## Appendix: Sigma bands and non-bonding states of the 14-band perovskite model

**Model.** SrFeO$_3$ is represented by an ideal cubic lattice of constant $a$, with Fe at the origin and O at the bond midpoints. The basis is orthonormal: five Fe $d$ and nine O $p$ orbitals, without spin. Only nearest-neighbour $p$–$d$ hopping is kept. The site energies are $E_d$ ($e_g$), $E_t$ ($t_{2g}$) and $E_p$ (all $p$), and $\Delta=E_d-E_p$ serves as the charge-transfer energy. Let $\tau=V_{pd\sigma}$, $s_i=\sin(k_ia/2)$ and $x=s_x^2$, $y=s_y^2$, $z=s_z^2$.

The two O neighbours along axis $i$ couple with opposite signs. With Bloch phases taken at the orbital positions, the coupling is $2i\tau g_is_i$, where $g_i$ is the angular factor of the $d$ orbital. Eliminating the $p$ amplitudes for $E\ne E_p$ gives

$$(E-E_d)(E-E_p)=\lambda,$$

where $\lambda$ is an eigenvalue of $A=4\tau^2TT^{\mathsf T}$ and $T$ has the entries $g_is_i$.

### Wrong attempt

*This derivation contains an error, and its result is wrong.* With rows $x^2-y^2$ and $3z^2-r^2$, take

$$T_{\rm wrong}=\begin{pmatrix}\tfrac12s_x&-\tfrac12s_y&0\\-\tfrac{\sqrt3}2s_x&-\tfrac{\sqrt3}2s_y&s_z\end{pmatrix}.$$

The trace and determinant of $A$ then give

$$\lambda_{\rm wrong}=2\tau^2\left[x+y+z\pm\sqrt{x^2+y^2+z^2-xy+yz+zx}\right].$$

### Symptom

Exchanging $x$ and $z$ changes this result, although the crystal is cubic. At R, where $x=y=z=1$, it gives $10\tau^2$ and $2\tau^2$. The point R keeps the full cubic point group, under which the $e_g$ pair is irreducible, so the two values must coincide.

### Faulty line

The error is in $T_{\rm wrong}$: the factors $\tfrac12$ and $\tfrac{\sqrt3}2$ are interchanged between the orbitals. For a bond with direction cosines $(l,m,n)$, the equally normalised angular functions are

$$g_{x^2-y^2}=\tfrac{\sqrt3}2(l^2-m^2),\qquad g_{3z^2-r^2}=\tfrac12(3n^2-1).$$

Along $x$ they equal $\tfrac{\sqrt3}2$ and $-\tfrac12$. The swap preserves the sum of their squares, so the trace of $A$ does not reveal it.

### Mended derivation

$$T=\begin{pmatrix}\tfrac{\sqrt3}2s_x&-\tfrac{\sqrt3}2s_y&0\\-\tfrac12s_x&-\tfrac12s_y&s_z\end{pmatrix}$$

Now $\operatorname{tr}A=4\tau^2(x+y+z)$ and $\det A=12\tau^4(xy+yz+zx)$, hence

$$\boxed{(E-E_d)(E-E_p)=2\tau^2\left[x+y+z\pm\sqrt{x^2+y^2+z^2-xy-yz-zx}\right]}$$

- **Top.** $A$ is a sum of positive semidefinite terms proportional to $x$, $y$ and $z$, so its largest eigenvalue is greatest at R, where both equal $6\tau^2$.
- **Γ–X.** Here $y=z=0$ and the lower $\lambda$ vanishes. The lower $\sigma^*$ branch is flat at the larger of $E_d$ and $E_p$, which is $E_p$ for $\Delta<0$.
- **Non-bonding $\sigma$ state.** Three $p_\sigma$ orbitals face two $e_g$ orbitals, which leaves one band at $E_p$. For nonzero $s_i$ its $p$ amplitudes are proportional to $(s_ys_z,\,s_zs_x,\,s_xs_y)$.
- **Non-bonding $\pi$ states.** Each $t_{2g}$ orbital couples to its own two $p_\pi$ orbitals. One combination of each pair decouples, which gives three more bands at $E_p$.

### Size of the error

The upper solution is $E-E_p=\Delta/2+\sqrt{\Delta^2/4+\lambda}$. Assumed model parameters are $\tau=$ 1.5 eV and $\Delta=$ −1 eV.

| At R, $E-E_p$ (eV) | Wrong | Mended |
|---|---|---|
| Upper $\sigma^*$ | 4.27 | 3.21 |
| Lower $\sigma^*$ | 1.68 | 3.21 |

The slip raises the band top by 1.06 eV and opens a false splitting of 2.59 eV. The shift of the top,

$$\delta E=\frac{4\tau^2}{\sqrt{\Delta^2/4+10\tau^2}+\sqrt{\Delta^2/4+6\tau^2}},$$

depends on $|\Delta|$ but not on its sign. It is largest at $\Delta=0$, where it reaches 1.07 eV.

The two mended $\sigma^*$ branches meet at R and coincide from there to Γ, whereas the wrong ones are split at R and meet only at Γ. The curves show $E-E_p$ along M–R–Γ, with M at $x=y=1$, $z=0$, for $\tau=$ 1.5 eV and $\Delta=$ −1 eV. At M the wrong and mended results agree, so the error develops only on the way to R.

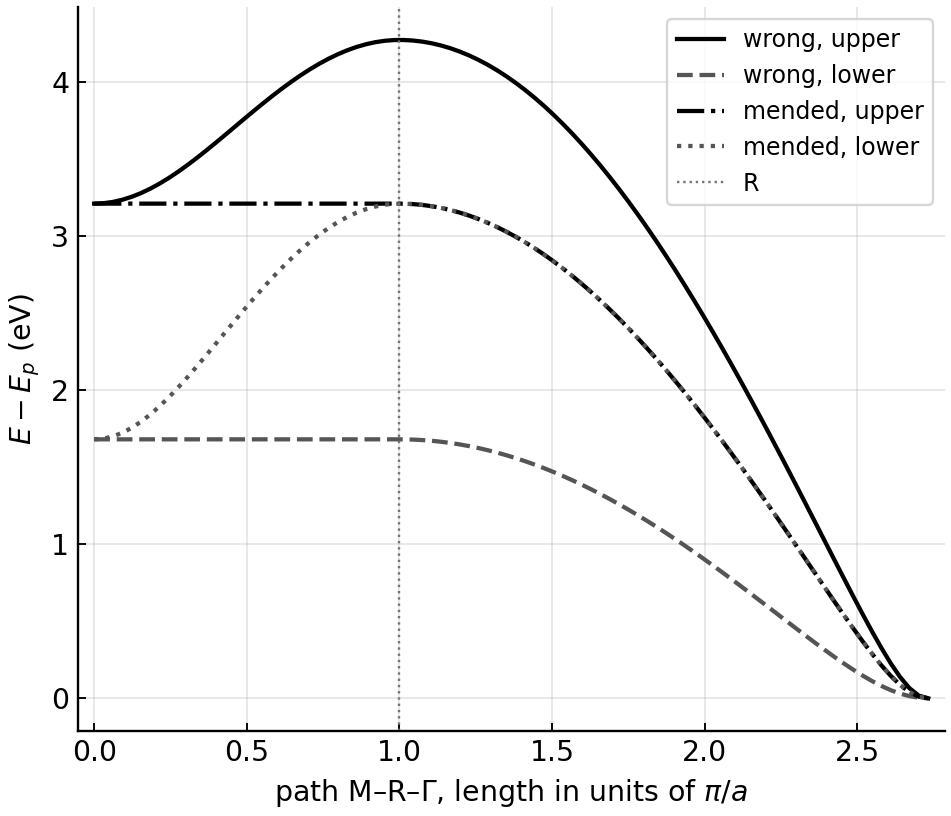

